# Optimum die area and minimum hard-switching loss: notes in the margin

**The result.** Two identical switches, each of active area $A$, form a half-bridge on a dc bus of voltage $V$. With specific on-resistance $R_{sp}$, output charge per area $Q_{sp}$ at voltage $V$, switching frequency $f$ and rms load current $I_{rms}$, the loss of the pair is

$$P(A)=\frac{I_{rms}^2R_{sp}}{A}+fVQ_{sp}A .$$

It is least at

$$A_{opt}=I_{rms}\sqrt{\frac{R_{sp}}{fVQ_{sp}}},\qquad P_{min}=2I_{rms}\sqrt{R_{sp}Q_{sp}Vf},$$

where both parts are equal.

**The question.** One condition of a projected vertical Ga₂O₃ switch at 800 V and 100 kHz is changed. Does the minimum loss rise or fall, by how much, and does the answer depend on whether the die is resized?

---

**Beside "the loss of the pair": what is counted.** At each instant one of the two switches carries the load current through its resistance $R_{sp}/A$, so the pair dissipates $I_{rms}^2R_{sp}/A$ on average. The load current keeps its sign, which gives one hard and one soft transition per period. The soft one is taken as lossless, and the hard one as so short that the load current transfers no charge during it. Gate loss and dead time are left out.

**Beside "$fVQ_{sp}A$": why there is no factor 1/2.** In the hard transition the bus delivers the charge $Q_{sp}A$ at constant voltage $V$, hence the energy $VQ_{sp}A$. The two switches exchange their states, so the stored energy is the same before and after. All the delivered energy is therefore dissipated.

For a depleted drift region with charge proportional to $\sqrt v$, the split can be seen directly. One switch stores

$$\int_0^V v\,\frac{dQ}{dv}\,dv=\tfrac13VQ_{sp}A .$$

The switch that turns on dissipates this third from its own capacitance. Charging its partner dissipates the remaining two thirds.

**Beside "least": a square replaces the derivative.** With $a^2=I_{rms}^2R_{sp}$ and $b^2=fVQ_{sp}$,

$$P(A)-2ab=\left(\frac{a}{\sqrt A}-b\sqrt A\right)^2\ge 0 .$$

Equality requires $A=a/b$. This is the minimum over all positive areas, and each part then equals $ab$.

**Beside "$R_{sp}$" and "$Q_{sp}$": they share a drift region.** Take a uniformly doped layer of thickness $d$, donor density $N$ (fully ionized) and mobility $\mu$, with a one-sided junction and zero built-in voltage. Integrating the linear field over the depletion width $W$ gives $V=qNW^2/(2\varepsilon)$. For $W<d$, and with the drift region as the sole resistance and sole source of output charge,

$$W=\sqrt{\frac{2\varepsilon V}{qN}},\qquad R_{sp}=\frac{d}{q\mu N},\qquad Q_{sp}=qNW,\qquad R_{sp}Q_{sp}=\frac{dW}{\mu}.$$

The explicit factors $N$ cancel in the product; doping acts on $P_{min}$ through $W$.

**Beside the setting: the starting point.** The field lies along $a^*$, where the static relative permittivity at room temperature is 10.2 (compiled value, Gopalan 2020). The model assumes $N=$ 2 × 10¹⁶ cm⁻³, $d=$ 10 µm and $\mu=$ 100 cm²/(V s). The load current is set to 20 A rms. Then:

- $W=$ 6.72 µm, which is less than $d$
- $R_{sp}=$ 3.12 mΩ cm² and $Q_{sp}=$ 2.15 µC/cm²
- $A_{opt}=$ 8.52 mm² per switch and $P_{min}=$ 29.3 W for the pair

These results belong to the model, since they rest on assumed parameters.

**Beside "is changed": two factors suffice.** Let a change multiply $I_{rms}^2R_{sp}$ by $r$ and $fVQ_{sp}$ by $s$. If the die is resized to its new optimum,

$$A_{opt}\to A_{opt}\sqrt{r/s},\qquad P_{min}\to P_{min}\sqrt{rs}.$$

If the old area is kept, each half of the old loss takes its own factor:

$$P_{kept}=P_{min}\,\frac{r+s}{2}.$$

The difference between the two losses is $P_{min}(\sqrt r-\sqrt s)^2/2$. It vanishes to first order for small changes, because $r=1+\rho$ and $s=1+\sigma$ give the factor $1+(\rho+\sigma)/2$ in both cases.

## Predictions by reasoning

**1. Frequency doubled.** Conduction is untouched and switching loss per area doubles: $r=1$, $s=2$. The loss rises by $\sqrt2$ with a resized, smaller die, and by $3/2$ with the old one.

**2. Bus raised to 1000 V at the same current.** The explicit $V$ in $P_{min}$ suggests a square-root law, but $Q_{sp}$ also grows as $\sqrt V$. Hence $s\propto V^{3/2}$, and the minimum loss rises as $V^{3/4}$. The optimum area falls as $V^{-3/4}$.

**3. Bus raised to 1000 V at the same load power.** With duty ratio and current waveform shape fixed, $I_{rms}\propto 1/V$. Now $r\propto V^{-2}$ and $s\propto V^{3/2}$, so the minimum loss *falls*, as $V^{-1/4}$. The area must shrink as $V^{-7/4}$ to obtain this gain.

**4. Doping raised to an assumed 3 × 10¹⁶ cm⁻³, with $d$ and $\mu$ fixed.** Resistance falls as $1/N$, while charge rises as $\sqrt N$. The resistance wins: the minimum loss falls as $N^{-1/4}$, and the area as $N^{-3/4}$.

**5. Mobility lowered to an assumed 60 cm²/(V s).** Here $r\propto1/\mu$ and $s=1$. The minimum loss rises as $\mu^{-1/2}$, and so does the optimum area. A higher frequency calls for a smaller die, a lower mobility for a larger one.

## The same changes by calculation

| Change | $r$ | $s$ | New optimum area (mm²) | Loss, resized (W) | Loss, old area (W) |
|---|---|---|---|---|---|
| None | 1 | 1 | 8.52 | 29.3 | 29.3 |
| 1. Frequency | 1 | 2 | 6.02 | 41.5 | 44.0 |
| 2. Bus, same current | 1 | 1.40 | 7.20 | 34.7 | 35.1 |
| 3. Bus, same power | 0.640 | 1.40 | 5.76 | 27.7 | 29.9 |
| 4. Doping | 0.667 | 1.22 | 6.28 | 26.5 | 27.7 |
| 5. Mobility | 1.67 | 1 | 11.0 | 37.8 | 39.1 |

At 1000 V the depletion width is 7.51 µm, still less than $d$, so the charge law used in rows 2 and 3 holds.

**Beside row 3: the sign depends on the die.** Resized, the switch gains from the higher bus; at its old area it loses. Let $u$ be the ratio of the new bus voltage to the old. The old area gives a loss above the starting value when

$$u^{-2}+u^{3/2}>2 .$$

The left side is convex, equals 2 at $u=1$ and has slope $-1/2$ there. It therefore first drops below 2 and returns to 2 once, at $u=$ 1.18, or 944 V. Up to that voltage even the old die gains; beyond it, the excess switching loss outweighs the saved conduction loss.

How far can the bus voltage rise at the same load power before the old die loses more than it did at the start? The plot shows the loss of the pair for a die resized at each voltage and for the old area of 8.52 mm² per switch, with $f=$ 100 kHz, $N=$ 2 × 10¹⁶ cm⁻³, $d=$ 10 µm and $\mu=$ 100 cm²/(V s) held fixed and the current falling as $1/V$ from 20 A rms at 800 V. The resized die gains over the whole range, while the old one dips only slightly below the starting loss and crosses it again at 944 V.

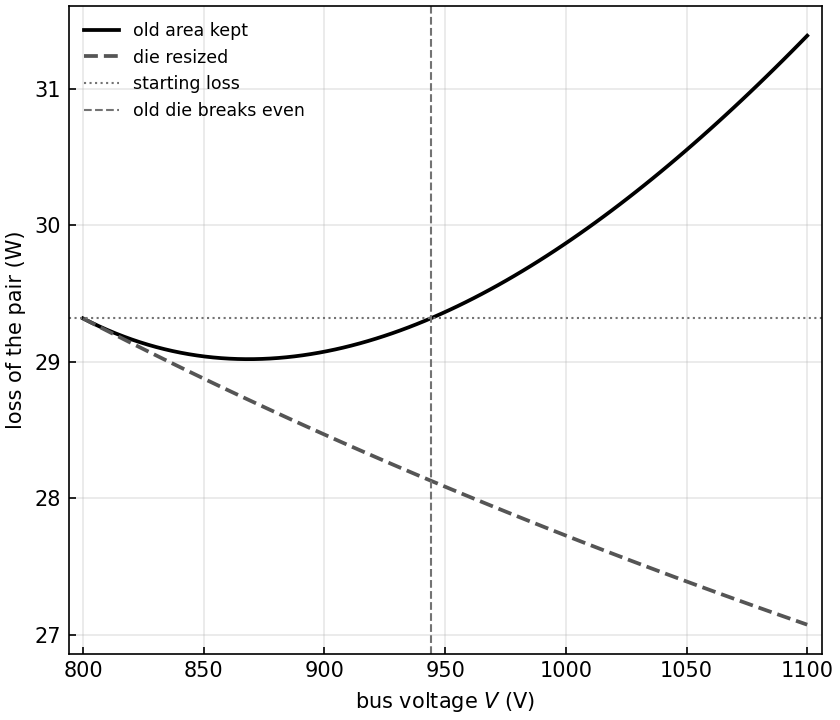

**Beside row 4: what the lower loss costs.** The peak field is $qNW/\varepsilon=2V/W$, which grows as $\sqrt N$ at fixed bus voltage. The change in doping raises it from 2.38 to 2.92 MV/cm. The loss formula contains no limit on this field, so a limit must enter as a separate condition on $N$.